Load-size effect in a well-mixed batch reactor: limits and scaling

Model and conventions

A hot-wall batch reactor deposits silicon nitride from a dilute silicon precursor in ammonia. The premises are these.

• The gas outside the wafer features is well mixed, with one precursor concentration c, and the reactor is in steady state.
• The precursor leaves by the exhaust or by reaction on hot surfaces. The surface flux is kc, first order, with k in m/s. Ammonia is in excess, so k does not change with load.
• The precursor is so dilute that its reaction leaves the volume flow Q unchanged. Q is counted at reactor temperature T and pressure p. For an ideal gas and a total molar feed n, Q = nRT/p.
• The fixed hot area is A0. Each of N equal wafers adds an effective area A1. The concentration inside the features equals c, so A1 is the true reacting area, and it stays constant during the run.

The inlet concentration is c₀, and v is the film volume formed per mole of precursor consumed. With A = A0 + N A1, the precursor balance reads

Q c₀ = Q c + k A c, so c = c₀/(1 + kA/Q).

The growth rate is G = v k c. Hence

G = G0/[1 + k(A0 + N A1)/Q], with G0 = v k c₀.

G0 is the rate without depletion. It differs from the rate in a reactor without wafers, which is Ge = G0/(1 + kA0/Q).

Treating N as continuous and differentiating ln G at fixed feed, temperature and pressure gives the load sensitivity

S = d ln G/d ln N = −k N A1/[Q + k(A0 + N A1)].

Dimensional analysis

The eight quantities G, k, c₀, v, Q, A0, A1 and N contain three independent dimensions: length, time and amount of substance. They form five independent groups:

G/k, v c₀, kA0/Q, kA1/Q, N.

The balance reduces this set. G is proportional to v c₀, and the areas enter through their sum. One group therefore controls depletion, the Damköhler number

D = kA/Q, with G/G0 = 1/(1 + D).

The fraction of precursor consumed is X = 1 − c/c₀ = D/(1 + D). The sensitivity then factors into

S = −X · (N A1/A).

The load matters in proportion to the consumed fraction and to the wafers' share of the hot area. If either is small, |S| is small.

Small and large load

Define the crossover load

N* = (Q/k + A0)/A1.

Then G and S depend on the load through x = N/N*:

G = Ge/(1 + x), S = −x/(1 + x).

For x ≪ 1, expansion in x gives

G ≈ Ge(1 − x), S ≈ −x(1 − x).

For x ≫ 1, expansion in 1/x gives

G ≈ [v c₀ Q/(N A1)] (1 − N*/N), S ≈ −(1 − N*/N).

The leading term at large load does not contain k: the incoming precursor is divided over the wafer area. At N = N* the growth rate is half of Ge and S = −1/2.

N and A1 enter as a product. At fixed N, the same expansions therefore hold in A1, with the crossover at A1* = (Q/k + A0)/N. A tenfold wafer area lowers N* tenfold.

Small and large flow

Hold c₀, k and all areas fixed. The crossover flow is Q* = kA, where D = 1.

For Q ≫ Q*:
G ≈ G0(1 − kA/Q),
S ≈ −(kN A1/Q)(1 − kA/Q).

For Q ≪ Q*:
G ≈ (v c₀ Q/A)[1 − Q/(kA)],
S ≈ −(N A1/A)[1 − Q/(kA)].

High flow suppresses the load effect as 1/Q. Low flow drives S to minus the wafers' share of the area.

Pressure acts through both Q and c₀. At fixed molar feed n and inlet mole fraction y, c₀ = yp/(RT) and D = kAp/(nRT). If k does not depend on pressure, the crossover lies at p* = nRT/(kA). Well below p*, G ≈ v k y p/(RT) grows with pressure. Well above it, G tends to v y n/A, which contains no pressure.

Small and large rate constant

Hold Q, c₀ and the areas fixed. The crossover is k* = Q/A.

For k ≪ k*: G ≈ v c₀ k(1 − kA/Q).
For k ≫ k*: G ≈ (v c₀ Q/A)[1 − Q/(kA)].

The response to k is

d ln G/d ln k = 1/(1 + D) = 1 − X.

A reactor with strong depletion is thus insensitive to k, while its load sensitivity approaches −N A1/A.

Small and large fixed area

Hold N A1, Q and k fixed. The crossover is A0* = Q/k + N A1.

For A0 ≪ A0*:
G ≈ [v c₀ Q/(Q/k + N A1)](1 − A0/A0*),
S ≈ −(N A1/A0*)(1 − A0/A0*).

For A0 ≫ A0*:
G ≈ (v c₀ Q/A0)(1 − A0*/A0),
S ≈ −(N A1/A0)(1 − A0*/A0).

A large fixed area reduces the load effect, but it lowers the growth rate by the same power of A0. Raising the flow at fixed c₀ reduces |S| and raises G.

The parameters c₀ and v have no crossover. At fixed Q they multiply G and leave S unchanged.

Width of the crossover

The corrected limits of G come with a derived error. For the small-load form,

(1 − x)/[1/(1 + x)] = 1 − x²,

so it lies below G by the fraction x². The corrected large-load form lies below G by the fraction 1/x². For a permitted fractional error ε, the two forms serve for x ≤ √ε and x ≥ 1/√ε. The loads between these bounds span a factor 1/ε and need the full expression. The same bounds hold for flow and rate constant with x = D, and for the fixed area with x = A0/A0*.

Deposition time

For a film thickness H, t = H/G becomes

t = [H/(v c₀)] · [1/k + (A0 + N A1)/Q].

The time is linear in the load. Each wafer adds H A1/(v c₀ Q), independent of k and A0. Two runs at different N and otherwise equal conditions fix the line within the model: the slope gives the time per wafer, and the intercept divided by the slope gives N*.

Numbers for patterned wafers

Consider a model nitride reactor at 1050 K and 30 Pa. The total feed is 0.0015 mol/s with a precursor mole fraction of 0.02. It holds 100 wafers of radius 150 mm. The assumed parameters are k = 0.02 m/s, A0 = 3 m² and v = 15 cm³/mol. All results below belong to this model.

The ideal-gas flow is Q = 0.437 m³/s, and the rate without depletion is G0 = 1.24 nm/min. A flat wafer, counted with both faces and without its edge, has an area of 0.141 m². The patterned wafer has 10 times this area, A1 = 1.41 m².

Quantity: flat load; patterned load
Damköhler number D: 0.785; 6.61
Crossover load N*: 176; 17.6
Growth rate G in nm/min: 0.693; 0.162
Consumed fraction X: 0.440; 0.869
Sensitivity S: −0.363; −0.851
Crossover pressure p* in Pa: 38.2; 4.54
Time for 20 nm in minutes: 28.9; 123
Added time per wafer in seconds: 6.28; 62.8

The same number of wafers lies below the crossover load when they are flat and above it when they are patterned. The pattern lowers the growth rate by a factor of 4.27. This is less than the area ratio because Q/k and A0 do not scale with the pattern.

The crossover from small to large load is plotted for this reactor as G against N, for flat and patterned wafers, with the feed, T = 1050 K, p = 30 Pa, k = 0.02 m/s and A0 = 3 m² held fixed. The leading limits, the constant Ge and the 1/N decline, meet at N*, where the full curve lies at half their value. At 100 wafers the flat load is still to the left of its corner, while the patterned load is already on the declining branch.

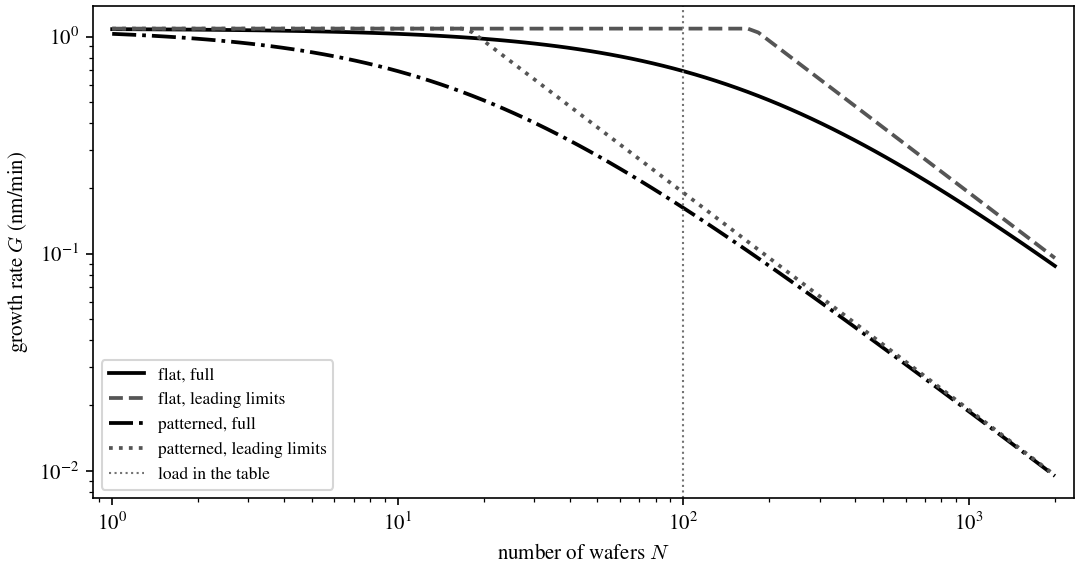

With a permitted error ε = 0.01, the full expression is needed between 1.76 and 176 patterned wafers, and between 17.6 and 1760 flat ones. Both loads in the table fall inside these intervals.

Finite changes of load

S describes a small relative change. For a change from N to N′, integration of S over ln N gives

G(N′)/G(N) = (N* + N)/(N* + N′).

Reducing the patterned load from 100 to 50 wafers multiplies the growth rate by 1.74. The unchanged recipe time then gives a film thicker by the same factor.

Suppose flat dummies fill the vacant positions. For a mixed load, N A1 is replaced by the sum of the wafer areas. The growth rate is still multiplied by 1.62, so the flat dummies remove less than half of the shift. At fixed Q, k, c₀ and v, keeping G fixed requires keeping the total reacting area fixed, not the wafer count.

Choosing the flow

Two targets lead to different flows. Both are set at fixed pressure, temperature and inlet composition, so the molar feed rises in proportion to Q.

First, let the patterned load grow at the rate of the flat load. This requires equal D, and hence a flow larger by the ratio of total areas:

Q′/Q = (A0 + N A1)/(A0 + N Af),

where Af is the flat wafer area. The factor is 8.42. The sensitivity becomes −0.431, still larger in magnitude than for the flat load: X is equal, but the wafers' share of the area is larger.

Second, let |S| have a prescribed value σ. Solving the sensitivity formula for the flow gives

Qσ = k N A1/σ − k(A0 + N A1).

A positive solution requires σ < N A1/A. For σ = 0.1 and the patterned load, Qσ = 25.4 m³/s, which is 58.2 times the original flow. Restoring the growth rate thus takes a smaller increase in flow than reaching this low sensitivity. At the original flow, the time formula gives the correction for a changed load: add or remove 62.8 s per patterned wafer for the 20 nm film.